# Parasitic nucleation on a stripe mask: scaling with mask width

**Result.** A mask stripe of width $w$ lies between two perfect sinks for adatoms. Adatoms arrive at the uniform net rate $F$ per area, diffuse with coefficient $D$ and do not desorb. Stable nuclei form at the rate $cDn^{i+1}$ per area, where $n$ is the adatom density and the integer $i\ge 1$ is the critical nucleus size. The nucleation rate per unit length of stripe is then

$$J=cD\,\frac{w}{2}\left(\frac{Fw^2}{8D}\right)^{i+1}B\!\left(\tfrac12,\,i+2\right)\;\propto\;\frac{F^{\,i+1}\,w^{\,2i+3}}{D^{\,i}} .$$

**Conventions and premises.** The coordinate $x$ runs across the stripe from $-w/2$ to $w/2$, and all quantities are uniform along the stripe. The density is steady. A critical nucleus holds $i$ atoms and becomes stable on gaining one more. The coefficient $c$ has the dimension (length)$^{2i-2}$ and does not depend on $x$. $B(p,q)=\int_0^1 s^{p-1}(1-s)^{q-1}ds$ is the beta function. The adatoms consumed by nucleation are left out of the balance in Problems 1 to 3; Problem 4 bounds the error.

## Problem 1. Adatom density on the mask

Show that the density is

$$n_0(x)=n_m\left[1-\left(\frac{2x}{w}\right)^2\right],\qquad n_m=\frac{Fw^2}{8D}.$$

**Solution.** In the steady state, arrival balances diffusion:

$$D\,n_0''+F=0 .$$

A perfect sink holds the density at zero, so $n_0(\pm w/2)=0$. Integrating twice gives $n_0=-Fx^2/(2D)+ax+b$. The two edge conditions require $a=0$ and $b=Fw^2/(8D)$. Hence

$$n_0=\frac{F}{2D}\left(\frac{w^2}{4}-x^2\right),$$

which is the stated form. The maximum $n_m$ lies at the centre line.

## Problem 2. Nucleation rate per unit length

Show that integrating the local rate across the stripe gives the stated $J$, and that

$$B\!\left(\tfrac12,i+2\right)=\frac{2^{2i+3}\,[(i+1)!]^2}{(2i+3)!}.$$

**Solution.** With $u=2x/w$ and $dx=(w/2)\,du$,

$$J=\int_{-w/2}^{w/2}cD\,n_0^{\,i+1}dx=cD\,\frac w2\,n_m^{\,i+1}I_{i+1},\qquad I_m=\int_{-1}^{1}(1-u^2)^m du .$$

The integrand is even. Substituting $s=u^2$, with $du=ds/(2\sqrt s)$, gives

$$I_m=\int_0^1 s^{-1/2}(1-s)^m ds=B\!\left(\tfrac12,m+1\right).$$

Setting $m=i+1$ proves the formula for $J$.

For the closed form, integrate by parts. The boundary term vanishes for $m\ge1$, so

$$I_m=2m\int_{-1}^{1}u^2(1-u^2)^{m-1}du=2m\,(I_{m-1}-I_m).$$

Therefore $I_m=\dfrac{2m}{2m+1}I_{m-1}$ with $I_0=2$. Repeated use gives $I_m=2^{2m+1}(m!)^2/(2m+1)!$, and $m=i+1$ gives the claim. For example, $B(1/2,3)=16/15$ for $i=1$ and $B(1/2,4)=32/35$ for $i=2$.

## Problem 3. Scaling and subdivision of the mask

Show that

$$J=\frac{c\,B(\tfrac12,i+2)}{2^{3i+4}}\;\frac{F^{\,i+1}w^{\,2i+3}}{D^{\,i}},$$

and that dividing a stripe into $k$ equal stripes, separated by perfect sinks and with the same total mask width, multiplies the total rate by $k^{-(2i+2)}$.

**Solution.** The numerical factor is $2\cdot 8^{i+1}=2^{3i+4}$ in the denominator. The width enters once through the length of the integration path and $2(i+1)$ times through $n_m^{i+1}$, which gives the exponent $2i+3$. The diffusion coefficient enters once in the local rate and $-(i+1)$ times through $n_m^{i+1}$, which gives $-i$. Slower diffusion thus raises $J$ at fixed $c$, $F$ and $w$: the gain in density outweighs the slower encounters.

After subdivision the total rate is proportional to $k(w/k)^{2i+3}=k^{-(2i+2)}w^{2i+3}$, as claimed.

## Problem 4. Effect of adatom losses

Let adatoms also be lost at a rate $L(x)\ge0$ per area. Show that the formula for $J$ is then an upper bound. If nucleation is the sole loss, show further that the true rate $J_{\rm true}$ obeys

$$(1-\varepsilon)^{i+1}J\le J_{\rm true}\le J,\qquad \varepsilon=\frac{(i+1)\,cD\,n_m^{\,i+1}}{F},$$

provided $\varepsilon<1$.

**Solution.** The balance becomes $Dn''+F-L=0$ with $n\ge0$ and $n(\pm w/2)=0$. The difference $\delta=n_0-n$ obeys $D\delta''=-L\le0$ and vanishes at both edges. A concave function that vanishes at both ends of an interval is nonnegative inside it, so $n\le n_0$ and $J_{\rm true}\le J$.

Each stable nucleus removes $i+1$ adatoms, so nucleation alone gives

$$L=(i+1)cDn^{i+1}\le(i+1)cDn_m^{\,i+1}=\varepsilon F .$$

The function $\varepsilon n_0-\delta$ vanishes at both edges and satisfies

$$D(\varepsilon n_0-\delta)''=-\varepsilon F+L\le0 .$$

It is therefore also nonnegative. Hence $\delta\le\varepsilon n_0$ and $n\ge(1-\varepsilon)n_0$. Raising this to the power $i+1$ and integrating proves the lower bound.

## Problem 5. Width for a given number of nuclei

A stripe of length $\ell$ is exposed for a time $t$ at constant $J$. Show that the expected number of nuclei equals $N_*$ at the width

$$w_*=\left[\frac{2^{3i+4}\,N_*\,D^{\,i}}{c\,\ell\,t\,F^{\,i+1}B(\tfrac12,i+2)}\right]^{1/(2i+3)} .$$

**Solution.** The expected number is $N=J\ell t$. Inserting the form of $J$ from Problem 3, setting $N=N_*$ and solving for $w$ gives $w_*$. Since $J$ increases with $w$, every narrower stripe has a smaller expected number. At fixed $c$ and $F$, the width scales as $w_*\propto D^{\,i/(2i+3)}$.

## Problem 6. AlAs-rich deposits on SiO₂ with small $D$

Treat an AlAs-rich deposit on a SiO₂ mask as a model system in which Al adatoms control nucleation and the arsenic supply is held constant. The assumed parameters are:

- net Al arrival rate $F$ = 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$
- small diffusion coefficient $D$ = 10⁻⁷ $\mathrm{cm^2\,s^{-1}}$
- critical size $i$ = 2
- $c=\gamma N_s^{1-i}$, with site density $N_s$ = 10¹⁵ $\mathrm{cm^{-2}}$ and dimensionless factor $\gamma$ = 1

The stripe length is $\ell$ = 0.01 mm and the exposure time is $t$ = 10 s. Find the nucleation rate for widths of 100, 200 and 400 nm, and the width at which the expected number is $N_*$ = 0.1. Compare with a second model mask whose assumed diffusion coefficient is 10⁻⁶ $\mathrm{cm^2\,s^{-1}}$, all else being equal.

**Solution.** Problems 1, 2 and 4 give:

| $w$ (nm) | $n_m$ ($\mathrm{cm^{-2}}$) | $J$ ($\mathrm{mm^{-1}\,s^{-1}}$) | $N=J\ell t$ | $\varepsilon$ |
|---|---|---|---|---|
| 100 | 1.25 × 10⁹ | 0.0893 | 0.00893 | 5.86 × 10⁻⁸ |
| 200 | 5.00 × 10⁹ | 11.4 | 1.14 | 3.75 × 10⁻⁶ |
| 400 | 2.00 × 10¹⁰ | 1460 | 146 | 2.40 × 10⁻⁴ |

Each doubling of the width multiplies the rate by $2^{2i+3}$ = 128. At the widest stripe, consumption by nucleation alone lowers the rate by at most 0.072 percent. Capture by nuclei already present, if represented as a loss $L(x)$ spread along the stripe, lowers the rate further, so the tabulated $N$ are upper bounds in that description.

Problem 5 gives $w_*$ = 141 nm for the small diffusion coefficient and 273 nm for the larger one. At equal width, the mask with small $D$ nucleates 100 times faster. Its width must therefore be smaller by the factor 1.93 to keep the same expected number of nuclei. These values belong to the model with its assumed parameters. They show how the exponents act: the rate changes as $D^{-i}$, while the width that compensates for it changes as $D^{\,i/(2i+3)}$.

Compared with the mask with $D$ = 10⁻⁶ $\mathrm{cm^2\,s^{-1}}$, the one with $D$ = 10⁻⁷ $\mathrm{cm^2\,s^{-1}}$ has the larger expected number of nuclei at every width and reaches $N_*$ = 0.1 on a narrower stripe, at 141 nm instead of 273 nm. The plot shows $N=J\ell t$ against $w$ for both masks, with $F$ = 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$, $i$ = 2, $N_s$ = 10¹⁵ $\mathrm{cm^{-2}}$, $\gamma$ = 1, $\ell$ = 0.01 mm and $t$ = 10 s held fixed.

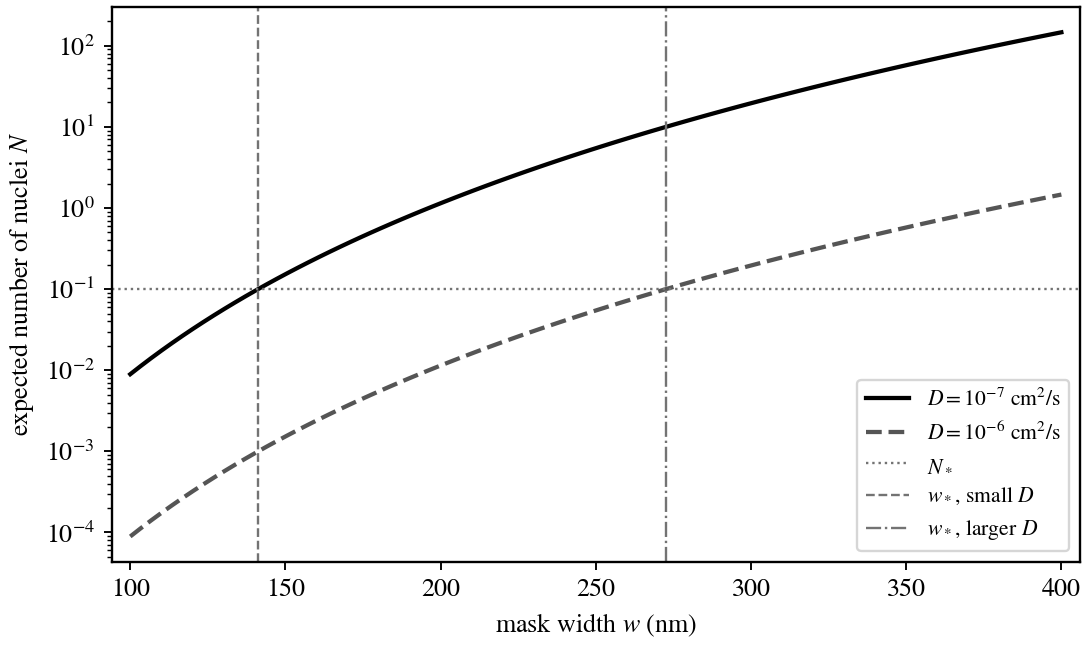

